Dear colleague,

At fixed temperature, the equilibrium pressure of SiO gas over silicon and its dioxide has one maximum as a function of oxygen pressure. It lies at the oxygen pressure where the element and the dioxide coexist. Here is the full derivation, with the height of the peak and a way to locate it from two readings taken away from it.

## Premises and conventions

1. The temperature $T$ is fixed and uniform. The gas is in equilibrium within itself and with the condensed phase present. The oxygen pressure is the independent variable.
2. The gas is ideal. Each species $i$ has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$, with standard pressure $p^\circ=$ 100 kPa.
3. Condensed Si and condensed SiO$_2$ are pure phases of fixed composition. Their molar chemical potentials $\mu_{\rm Si}$ and $\mu_{\rm SiO_2}$ depend on $T$ but not on the gas pressure.
4. No other condensed phase forms. I lift this premise in a later section to show what it does.

Other gas species may be present. By premise 2 they do not enter the chemical potentials of SiO and O$_2$, so they do not alter the balances below.

I write $x=p_{\rm O_2}/p^\circ$ and $y=p_{\rm SiO}/p^\circ$. Two molar Gibbs energies of formation at temperature $T$ carry all the thermochemistry. For Si + ½ O$_2$ → SiO(gas),

$$G_1=\mu^\circ_{\rm SiO}-\mu_{\rm Si}-\tfrac12\mu^\circ_{\rm O_2},$$

and for Si + O$_2$ → SiO$_2$,

$$G_2=\mu_{\rm SiO_2}-\mu_{\rm Si}-\mu^\circ_{\rm O_2}.$$

## The two branches

Suppose first that the condensed phase is silicon. Equilibrium of the first reaction requires

$$\mu_{\rm SiO}=\mu_{\rm Si}+\tfrac12\mu_{\rm O_2}.$$

Inserting the ideal-gas potentials and collecting the standard terms into $G_1$ gives $RT\ln y=-G_1+\tfrac12RT\ln x$, or

$$y_E=K_E\,x^{1/2},\qquad K_E=e^{-G_1/RT}.$$

The subscript $E$ stands for the element. The pressure rises with oxygen because each SiO molecule consumes half an O$_2$ molecule.

Now suppose that the condensed phase is the dioxide. The reaction is SiO$_2$ → SiO(gas) + ½ O$_2$, and its equilibrium requires

$$\mu_{\rm SiO}+\tfrac12\mu_{\rm O_2}=\mu_{\rm SiO_2}.$$

The standard Gibbs energy of this reaction is

$$\mu^\circ_{\rm SiO}+\tfrac12\mu^\circ_{\rm O_2}-\mu_{\rm SiO_2}=G_1-G_2,$$

since the terms in $\mu_{\rm Si}$ cancel and those in $\mu^\circ_{\rm O_2}$ add up to $+\tfrac12\mu^\circ_{\rm O_2}$. Therefore

$$y_D=K_D\,x^{-1/2},\qquad K_D=e^{(G_2-G_1)/RT}.$$

Here the pressure falls with oxygen because each SiO molecule that leaves the dioxide releases half an O$_2$ molecule.

On a plot of $\ln y$ against $\ln x$ the branches are straight lines of slope $+\tfrac12$ and $-\tfrac12$. Two lines of opposite slope do not yet make a maximum. We still need to know which of them applies at a given oxygen pressure.

## Which branch is the equilibrium one

Let one mole of silicon turn into dioxide by taking up one mole of O$_2$ from the gas at fixed oxygen potential. The Gibbs energy changes by

$$\mu_{\rm SiO_2}-\mu_{\rm Si}-\mu_{\rm O_2}=G_2-RT\ln x.$$

This vanishes at the coexistence pressure

$$x^*=e^{G_2/RT}.$$

For $x<x^*$ the change is positive, so silicon is the stable phase. For $x>x^*$ it is negative, so the dioxide is stable. The equilibrium curve therefore follows $y_E$ up to $x^*$ and $y_D$ beyond it.

The ratio of the two branches is

$$\frac{y_E}{y_D}=\frac{K_E}{K_D}\,x=\frac{x}{x^*},$$

because $K_D/K_E=e^{G_2/RT}=x^*$. This tells us two things. The branches cross at $x^*$, so the equilibrium curve is continuous there. And on either side of $x^*$ the stable phase gives the lower SiO pressure. The curve is thus the lower envelope of the two lines:

$$y_{\rm eq}(x)=\min(y_E,y_D)=y^*\exp\!\left(-\tfrac12\left|\ln\frac{x}{x^*}\right|\right).$$

## The maximum

The exponent is zero at $x=x^*$ and negative at every other $x>0$. Hence the maximum is unique and lies at the coexistence pressure. Its height follows from either branch, for instance

$$y^*=K_E\sqrt{x^*}=\sqrt{K_EK_D}=\exp\!\left(\frac{G_2-2G_1}{2RT}\right).$$

The maximum is a corner. The logarithmic slope jumps from $+\tfrac12$ to $-\tfrac12$ and is zero on neither side, so you would not find the peak by setting the derivative of either branch to zero. It arises from the change of stable phase.

## The same result without the branches

A second argument covers a gas that need not touch any condensed phase. Such a gas is stable against depositing silicon, by SiO → Si + ½ O$_2$, if

$$\mu_{\rm SiO}-\tfrac12\mu_{\rm O_2}\le\mu_{\rm Si}.$$

It is stable against depositing dioxide, by SiO + ½ O$_2$ → SiO$_2$, if

$$\mu_{\rm SiO}+\tfrac12\mu_{\rm O_2}\le\mu_{\rm SiO_2}.$$

Adding the two inequalities removes the oxygen potential:

$$2\mu_{\rm SiO}\le\mu_{\rm Si}+\mu_{\rm SiO_2}.$$

With the definitions of $G_1$ and $G_2$ this reads $2RT\ln y\le G_2-2G_1$, which is $y\le y^*$. Equality in the sum requires equality in both conditions, so the bound is reached when the gas is in equilibrium with silicon and dioxide together.

The peak pressure is therefore the equilibrium pressure of the reaction

$$\mathrm{Si}+\mathrm{SiO_2}\rightarrow 2\,\mathrm{SiO(gas)},$$

whose standard Gibbs energy is $2G_1-G_2$. Molecular oxygen does not appear in it. That is why a mixture of the two condensed phases fixes the SiO pressure at a given temperature.

## What premise 4 does

Suppose a condensed monoxide with molar potential $\mu_c$ could also form. The gas would then have to satisfy $\mu_{\rm SiO}\le\mu_c$ as well, which means

$$y\le y_c=e^{(\mu_c-\mu^\circ_{\rm SiO})/RT}.$$

If $y_c\ge y^*$, the equilibrium curve is unchanged. If $y_c<y^*$, the top is cut off at the height $y_c$. Setting $y_E=y_c$ and $y_D=y_c$ gives the ends of the flat part:

$$x^*\left(\frac{y_c}{y^*}\right)^2\le x\le x^*\left(\frac{y^*}{y_c}\right)^2.$$

The maximum is then a plateau, and $x^*$ lies at its centre on the logarithmic axis. A single peak at element–dioxide coexistence thus requires that no condensed monoxide cuts the curve below $y^*$.

## Locating the peak from two readings

Return to premises 1 to 4, and suppose you find the same SiO pressure $y<y^*$ at two oxygen pressures: $x_E$ over silicon and $x_D$ over the dioxide. The branch equations give

$$x_E=\frac{y^2}{K_E^2},\qquad x_D=\frac{K_D^2}{y^2}.$$

Their product is $K_D^2/K_E^2=(x^*)^2$, and their ratio is $x_D/x_E=K_E^2K_D^2/y^4=(y^*/y)^4$. Hence

$$x^*=\sqrt{x_Ex_D},\qquad y^*=y\left(\frac{x_D}{x_E}\right)^{1/4}.$$

You can obtain both coordinates of the peak without holding the sample at coexistence and without knowing $G_1$ or $G_2$.

## Numerical illustration: a model Si–O system at 1000 °C

The temperature is $T=$ 1273.15 K. For the model I assume the formation energies $G_1=-$200 kJ/mol for SiO gas and $G_2=-$680 kJ/mol for the dioxide. The pressures below are results of this model, not measured properties of silicon.

The coexistence formula gives

$$p^*_{\rm O_2}=p^\circ e^{G_2/RT},$$

which is 1.26 × 10⁻²³ Pa. The peak height is

$$p^*_{\rm SiO}=p^\circ e^{(G_2-2G_1)/2RT},$$

which is 0.180 Pa. At the peak the SiO pressure exceeds the O$_2$ pressure by a factor of 1.43 × 10²².

To see the corner, take the oxygen pressure a factor of 100 below coexistence, at coexistence, and the same factor above it. All pressures in the table are in Pa.

| O$_2$ pressure | SiO over Si | SiO over SiO$_2$ | Equilibrium SiO | Stable phase |
|---|---|---|---|---|
| 1.26 × 10⁻²⁵ | 0.0180 | 1.80 | 0.0180 | Si |
| 1.26 × 10⁻²³ | 0.180 | 0.180 | 0.180 | both |
| 1.26 × 10⁻²¹ | 1.80 | 0.0180 | 0.0180 | SiO$_2$ |

In the first and last rows the larger SiO value belongs to the unstable condensed phase, and the equilibrium column takes the smaller one.

The SiO pressure over the stable condensed phase is compared with that over the unstable one in the figure, as a function of oxygen pressure at 1000 °C, with $G_1=-$200 kJ/mol and $G_2=-$680 kJ/mol. The stable phase is silicon to the left of the marked coexistence pressure and the dioxide to the right. The two curves meet only there, where the equilibrium curve has its corner and its maximum.

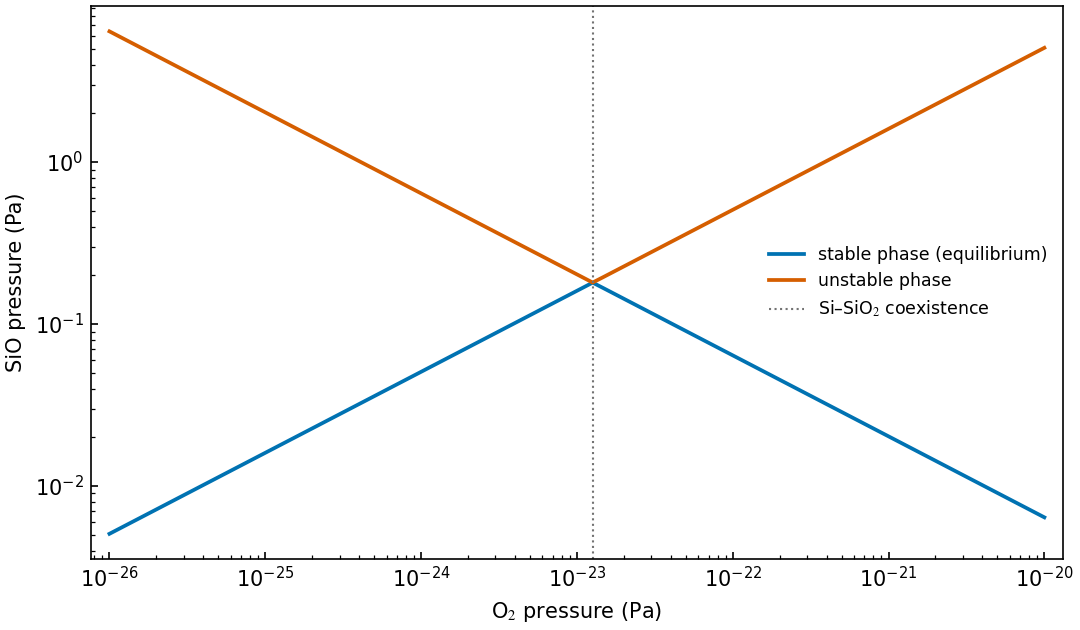

The outer rows have equal equilibrium SiO pressures, so they can serve as your two readings. The square root of the product of their oxygen pressures is 1.26 × 10⁻²³ Pa. Multiplying their common SiO pressure by the fourth root of the oxygen ratio gives 0.180 Pa. These are the two coordinates of the peak found above.